Appendix A. Inferring the energetics of a fluorinated skin on alumina from its equilibrium thickness

A.1 Data and unknowns

A flat alumina surface is held at T = 500 K in a mixture of hydrogen fluoride and water vapour. The HF pressure is set to p_HF = 1 Pa and the water pressure p is set to seven values in turn. At each of them the thickness h of the fluorinated skin is read after it has reached equilibrium. The readings below are made for this exercise and rounded as data are, so the parameters drawn from them belong to the model and not to real alumina.

Reading i    pᵢ (Pa)    hᵢ (nm)
1            100        1.93
2            110        1.57
3            130        1.20
4            170        0.95
5            250        0.71
6            400        0.48
7            700        0.35

Each thickness has a random error with standard deviation σ_h = 0.02 nm. From one reading to the next the actual pressures scatter about their set values, with relative standard deviations r_p = 0.3 % for water and r_HF = 0.2 % for HF. All these errors are taken to be independent, Gaussian and of zero mean.

Three quantities are sought, together with their errors: the water pressure p_c at which bulk oxide and bulk fluoride coexist, the free energy B per area that the surface gains from a thick skin, and the length L over which that gain builds up.

A.2 From the reaction to the thickness

The skin is taken to be AlF₃, formed by the reaction

Al₂O₃(s) + 6 HF(g) ⇌ 2 AlF₃(s) + 3 H₂O(g).

The gases are ideal and act as reservoirs, the chemical potentials of the two bulk solids do not depend on the gas pressures, and no other solid forms. With Boltzmann's constant k and the standard pressure p° = 100 kPa, the Gibbs energy of reaction per formula unit of Al₂O₃ is

ΔG = ΔG° + kT ln[(p/p°)³ (p°/p_HF)⁶].   (1)

The water–HF limit is the state ΔG = 0. It defines p_c, which by (1) is proportional to p_HF² at fixed temperature, and it turns (1) into ΔG = 3kT ln(p/p_c). Let v be the volume of one formula unit of AlF₃ in the skin, with the assumed value v = 0.05 nm³. A skin of thickness h holds h/v formula units per area, and each reaction event supplies two of them. Bulk conversion therefore costs, per volume of fluoride,

g = ΔG/(2v) = c x,   x = ln(p/p_c),   c = 3kT/(2v).   (2)

Here c = 2.07 × 10⁸ J/m³, and x measures the distance from coexistence. Above p_c the cost is positive and the bulk fluoride is unstable against the oxide.

Let B be the free energy per area of the bare oxide surface, minus the sum of those of the oxide–fluoride interface and the outer surface of a thick fluoride layer. The model takes B > 0 and takes the part of this gain not yet realised at thickness h to be B exp(−h/L). The skin is uniform, h is a continuous variable with h ≥ 0, and B and L do not depend on the pressures. Measured from the sum of the two interface energies of the thick layer, the free energy per area is

F(h) = g h + B exp(−h/L).   (3)

Its slope is F′ = g − (B/L) exp(−h/L), and its second derivative (B/L²) exp(−h/L) is positive, so a stationary point is the unique minimum. For g ≥ B/L the slope is positive at every h > 0 and the surface stays bare. For g ≤ 0 the slope is negative at every h and the conversion has no equilibrium limit. Between these cases F′ vanishes at

h = L ln[B/(gL)],   0 < g < B/L.   (4)

At this thickness F = g(h + L), which lies below the bare value F(0) = B by B[1 − (1 + h/L) exp(−h/L)] > 0. The skin thus limits itself in equilibrium, with no appeal to slow transport. 

Inserting (2) into (4) gives the relation to be inverted:

h = L ln(x₀/x),   x₀ = B/(cL),   0 < x < x₀.   (5)

The skin appears at x = x₀, grows by L ln 2 each time x is halved, and diverges logarithmically as p falls to p_c. The thickness curve determines L, p_c and x₀, and B follows as cLx₀.

A.3 Inversion from three readings

Put yᵢ = ln(pᵢ/p₁) and s = ln(p₁/p_c), so that xᵢ = yᵢ + s. The yᵢ are known, and s must be positive because the first reading is finite. A difference of two thicknesses is free of x₀, and a ratio of two differences is free of L as well. For readings 1, 4 and 7,

R = (h₁ − h₄)/(h₄ − h₇) = ln(x₄/x₁)/ln(x₇/x₄),   (6)

which is one equation for s. The logarithmic derivative of its right side is

d ln R/ds = −(1/x₁ − 1/x₄)/ln(x₄/x₁) + (1/x₄ − 1/x₇)/ln(x₇/x₄).

Each quotient has the form ∫dx/x² divided by ∫dx/x, and is therefore an average of 1/x over its interval. The first average exceeds 1/x₄ and the second falls short of it, so R decreases strictly with s. It tends to infinity as s → 0 and to y₄/(y₇ − y₄) as s → ∞. Three decreasing thicknesses consequently have a unique solution if R > y₄/(y₇ − y₄), and none otherwise. This condition says that the middle point lies below the chord through the outer two in a plot of h against ln p: the information on p_c is carried by the curvature of that plot.

The data give R = 1.63, above the bound 0.375, and the root of (6) is s = 0.0888. Then L = (h₁ − h₄)/ln(x₄/x₁) and x₀ = x₁ exp(h₁/L) yield the first estimates

p_c = 91.5 Pa,   L = 0.504 nm,   B = 0.425 J/m².

A.4 Fit to all seven readings

Since p_c is proportional to p_HF², deviations of the pressures from their set values change x by δx = δ ln p − 2 δ ln p_HF. The variance of this change is σₓ² = r_p² + 4r_HF², which gives σₓ = 0.0050. By (5) the slope dh/dx is −L/x. To first order, reading i thus departs from the model curve at the set pressures by an error εᵢ of variance

σᵢ² = σ_h² + (Lσₓ/xᵢ)².   (7)

As part of the error model, the σᵢ are evaluated once with the estimates of section A.3 and then held fixed. With weights wᵢ = 1/σᵢ² and uᵢ = ln xᵢ, the most likely parameters minimise

χ² = Σ wᵢ (hᵢ − L ln x₀ + L uᵢ)².

Write W = Σ wᵢ, denote the weighted mean of any quantity α by ⟨α⟩ = Σ wᵢαᵢ/W, and put C_αβ = ⟨αβ⟩ − ⟨α⟩⟨β⟩. At fixed s the uᵢ are known and the problem is a straight-line fit of h against u. Setting the derivatives with respect to its intercept and slope to zero gives

L = −C_hu/C_uu,   L ln x₀ = ⟨h⟩ + L⟨u⟩,   (8)

and substituting these back leaves a function of one variable,

χ²(s) = W (C_hh − C_hu²/C_uu).   (9)

A numerical search between s = 0.01 and s = 1 finds the minimum of (9) at s = 0.0829. Equation (8) then gives L = 0.498 nm and x₀ = 4.03, whence p_c = p₁ exp(−s) = 92.0 Pa and B = cLx₀ = 0.416 J/m². The fitted thicknesses and the residuals, taken as reading minus fit, are as follows.

i    xᵢ        σᵢ (nm)    fit (nm)    residual/σᵢ
1    0.083     0.035      1.935       -0.16
2    0.178     0.024      1.554       0.66
3    0.345     0.021      1.224       -1.15
4    0.614     0.020      0.938       0.60
5    0.999     0.020      0.695       0.76
6    1.469     0.020      0.503       -1.13
7    2.029     0.020      0.342       0.41

All seven readings lie in the range 0 < x < x₀ that (5) requires. For Gaussian errors and a model linearised in its three parameters, the minimum of χ² follows the chi-squared distribution with four degrees of freedom, of mean 4 and standard deviation √8. The value found, 4.1, lies within one standard deviation of that mean, so the readings are consistent with the logarithmic law at their stated precision.

A.5 How the random errors carry through

Take as parameters θ = (ln L, ln B, ln p_c), whose standard deviations e_L, e_B and e_c are the relative errors of L, B and p_c to first order. Differentiating h = L ln[B/(cL ln(p/p_c))] at fixed p gives

δh = (h − L) δ ln L + L δ ln B + (L/x) δ ln p_c.   (10)

Let J be the matrix with seven rows and three columns whose row i holds the three coefficients of (10) at the fitted point i, and let w be the diagonal matrix of the weights. Errors ε in the readings shift the parameters by the δθ that minimises Σ wᵢ [εᵢ − (J δθ)ᵢ]², namely

δθ = N⁻¹ Jᵀ w ε,   N = Jᵀ w J.

The covariance matrix of ε is w⁻¹. That of δθ is therefore N⁻¹ Jᵀ w w⁻¹ w J N⁻¹ = N⁻¹.

The inverse exists whenever three different pressures have been used. Because 1/x = exp(h/L)/x₀, a combination of the columns of J is a linear function of h plus a multiple of exp(h/L). Unless all its coefficients vanish, such a function is either linear or strictly curved in one sense, and it has at most two zeros.

The errors take a closed form when the columns are measured from their weighted means. Put q = 1/x, and let δm = (⟨h⟩ − L) δ ln L + L δ ln B + L⟨q⟩ δ ln p_c be the change in the mean model thickness. On the fitted curve h − ⟨h⟩ = −L(u − ⟨u⟩), so (10) becomes

δh = δm − L(u − ⟨u⟩) δ ln L + L(q − ⟨q⟩) δ ln p_c.

The constant column is now orthogonal to the other two under the weights. Hence δm has variance 1/W and is uncorrelated with δ ln L and δ ln p_c. The remaining 2 × 2 block of the normal matrix has diagonal entries WL²C_uu and WL²C_qq and off-diagonal entry −WL²C_uq. Inverting it, with ρ = C_uq/√(C_uu C_qq), gives

e_L² = 1/[W L² C_uu (1 − ρ²)],   e_c² = 1/[W L² C_qq (1 − ρ²)],   (11)

and the correlation coefficient of the errors in ln L and ln p_c equals ρ. Solving the definition of δm for the remaining parameter gives δ ln B = δm/L − b δ ln L − ⟨q⟩ δ ln p_c, with b = ⟨h⟩/L − 1. Its variance is

e_B² = 1/(WL²) + b² e_L² + ⟨q⟩² e_c² + 2ρ b ⟨q⟩ e_L e_c.   (12)

At the fit, WL² = 3620, C_uu = 0.863, C_qq = 8.10, ⟨q⟩ = 2.42, b = 0.792 and ρ = −0.896. Equations (11) and (12) give e_L = 4.0 %, e_B = 2.2 % and e_c = 1.3 %. The inferred parameters, each with one standard deviation, are

L = 0.498 ± 0.020 nm,
B = 0.416 ± 0.009 J/m²,
p_c = 92.0 ± 1.2 Pa.

The correlation is negative because raising p_c steepens the curve at the given pressures, and a smaller L offsets the steepening. If p_c were known, e_L would be given by (11) without the factor 1 − ρ², so having to infer p_c enlarges the error of L by a factor of 2.3. The same correlation makes the last term of (12) negative, and B comes out with a smaller relative error than L.

Setting ΔG = 0 in (1) converts p_c into the standard Gibbs energy of the model reaction:

ΔG° = −kT ln[(p_c/p°)³ (p°/p_HF)⁶].   (13)

Its standard deviation is 3kT e_c, and per mole of Al₂O₃ the result is -200.0 ± 0.2 kJ/mol. A bulk equilibrium constant has thus been obtained from readings that all lie on the side where the bulk fluoride is unstable.

The linearisation in s can be checked with (9), which retains the full dependence on s. That function exceeds its minimum by 1 at p_c = 90.7 Pa and at p_c = 93.2 Pa. Half the width of this interval in ln p_c is 0.0131, to be compared with e_c = 0.0131 from (11).

A.6 Which readings locate the coexistence pressure

Removing rows from J, with the parameters and weights unchanged, shows what the corresponding readings contribute. Without the two readings nearest to coexistence, e_c grows by a factor of 6.7. Without the two farthest from it, e_c grows by the smaller factor 1.4.

The dependence on the span of the data follows from (11), in which C_qq(1 − ρ²) is the variance of q left after its best linear fit in u has been subtracted. Consider a large number n of readings with equal errors σ, spread evenly over a thickness interval of width H, and let xₘ be the value of x at its midpoint. Then u = ln xₘ + t, with t uniform between −d and d, where d = H/(2L), and

q = exp(−t)/xₘ = (1 − t + t²/2 − …)/xₘ.

For small d the linear fit removes the first two terms and leaves the variance of t²/(2xₘ). That variance is (d⁴/5 − d⁴/9)/(4xₘ²) = d⁴/(45xₘ²). With W = n/σ², equation (11) becomes, to leading order in H/L,

e_c = 12√5 σ xₘ L/(√n H²).   (14)

In this limit, doubling the thickness interval about the same midpoint reduces e_c as much as taking sixteen times as many readings.

The scatter of the pressures limits what can be gained by approaching coexistence. With σᵢ from (7), reading i contributes 1/(σₓ² + xᵢ²σ_h²/L²) to the diagonal entry N₃₃ that belongs to ln p_c. This contribution is less than 1/σₓ², and it reaches half of that bound at x = Lσₓ/σ_h = 0.12, which lies between readings 1 and 2. A positive definite matrix satisfies (N⁻¹)₃₃ ≥ 1/N₃₃, so n readings give e_c > σₓ/√n wherever they are placed.

A.7 Errors common to all readings

Each of the following faults turns a curve of the form (5) into another curve of the same form. It therefore shifts the inferred parameters without producing any departure from the logarithmic law.

If every thickness is read too large by a factor λ, the inferred L is multiplied by λ while x₀ and p_c are unchanged. The inferred B = cLx₀ is then multiplied by λ as well.

If every water pressure is read too large by a factor λ_p, the inferred p_c is multiplied by λ_p, and the xᵢ, L and B are unchanged. A constant factor λ_HF in the HF pressure does not enter the fit. By (13), the two factors together shift the inferred ΔG° by −3kT ln(λ_p/λ_HF²).

If a constant Δ is added to every thickness, the identity L ln(x₀/x) + Δ = L ln[x₀ exp(Δ/L)/x] shows that L and p_c are unchanged and that B is multiplied by exp(Δ/L). An assumed offset Δ = 0.05 nm raises B by 11 %, more than its random error. To first order, the offset that matches the random error is L e_B = 0.011 nm, which is smaller than the error σ_h of a single reading.

The assumed volume v enters through c alone. The readings determine the product Bv = 3kTLx₀/2, so the value quoted for B is inversely proportional to the assumed v, whereas L, p_c and ΔG° are independent of it.

A.8 Pressure required for a given skin

Solving (5) for the pressure gives the setting that produces a chosen thickness h:

ln p = ln p_c + x,   x = x₀ exp(−h/L).   (15)

Outside the measured interval, this use of (15) rests on the premise that (3) continues to hold with the same B and L. The derivatives of ln p with respect to θ form the row vector κ = (x(h/L − 1), x, 1), and the variance of the predicted ln p is κ N⁻¹ κᵀ.

Equation (15) turns the fit into a pressure setting for each thickness, plotted here with the seven readings for T = 500 K, p_HF = 1 Pa and the fitted values L = 0.498 nm, x₀ = 4.03 and p_c = 92.0 Pa. The readings cover thicknesses from 0.35 to 1.93 nm, and outside this interval the curve is an extrapolation. It rises steeply towards the bare surface and flattens onto p_c for thick skins, where a small change of pressure produces a large change of thickness.

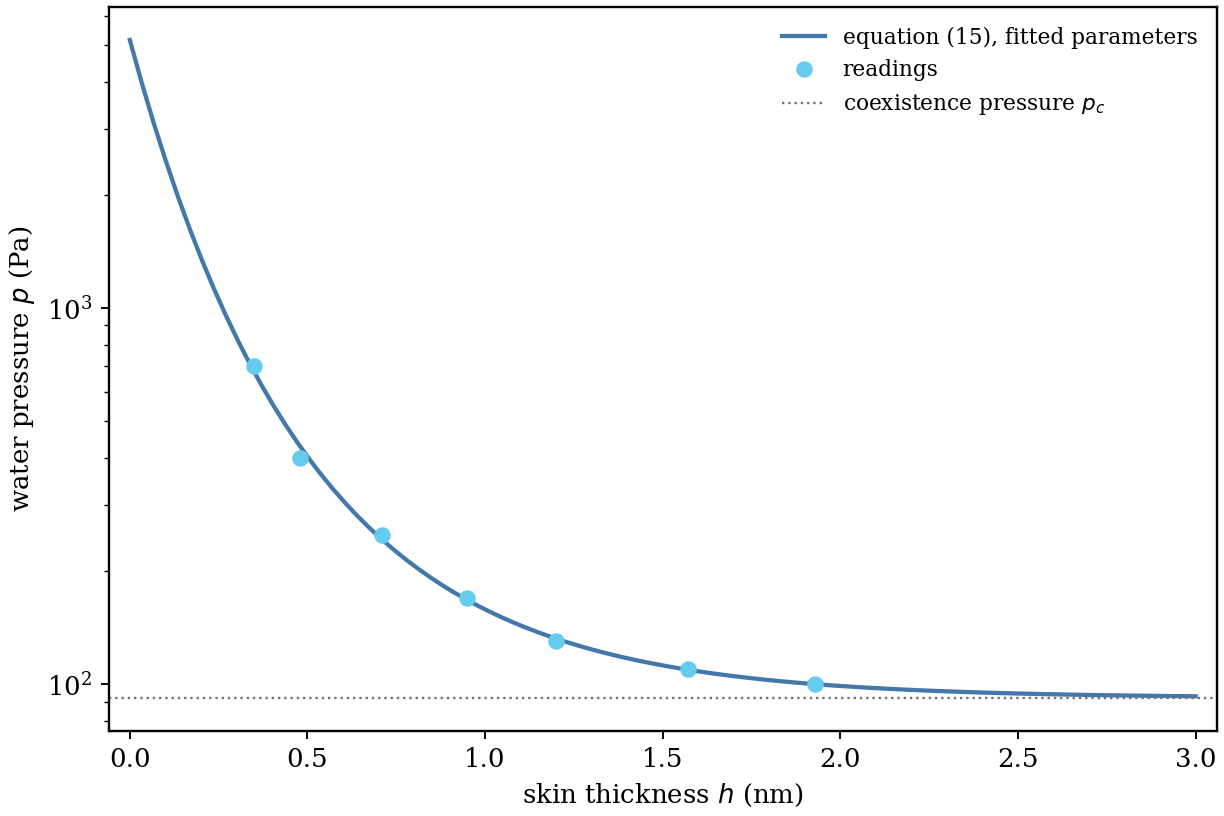

For h = 0, equation (15) gives the water pressure above which the surface is bare, p₀ = p_c exp(x₀) = 5.2 kPa. The conversion cost there is B/L = 8.34 × 10⁸ J/m³. Since κ = (−x₀, x₀, 1) at this point, the errors of L and B are magnified by x₀, and ln p₀ has the standard deviation 0.21.

For a skin of 3 nm, equation (15) gives x = 0.0098 and p = 93.0 Pa, with a standard deviation of 0.011 in ln p. This x is smaller than e_c. The computed setting thus lies within one standard deviation of the coexistence pressure, at and below which the conversion has no equilibrium limit. The greatest thickness whose setting stays at least one standard deviation above p_c follows from putting x = e_c in (5):

h_max = L ln(x₀/e_c) = 2.85 nm.

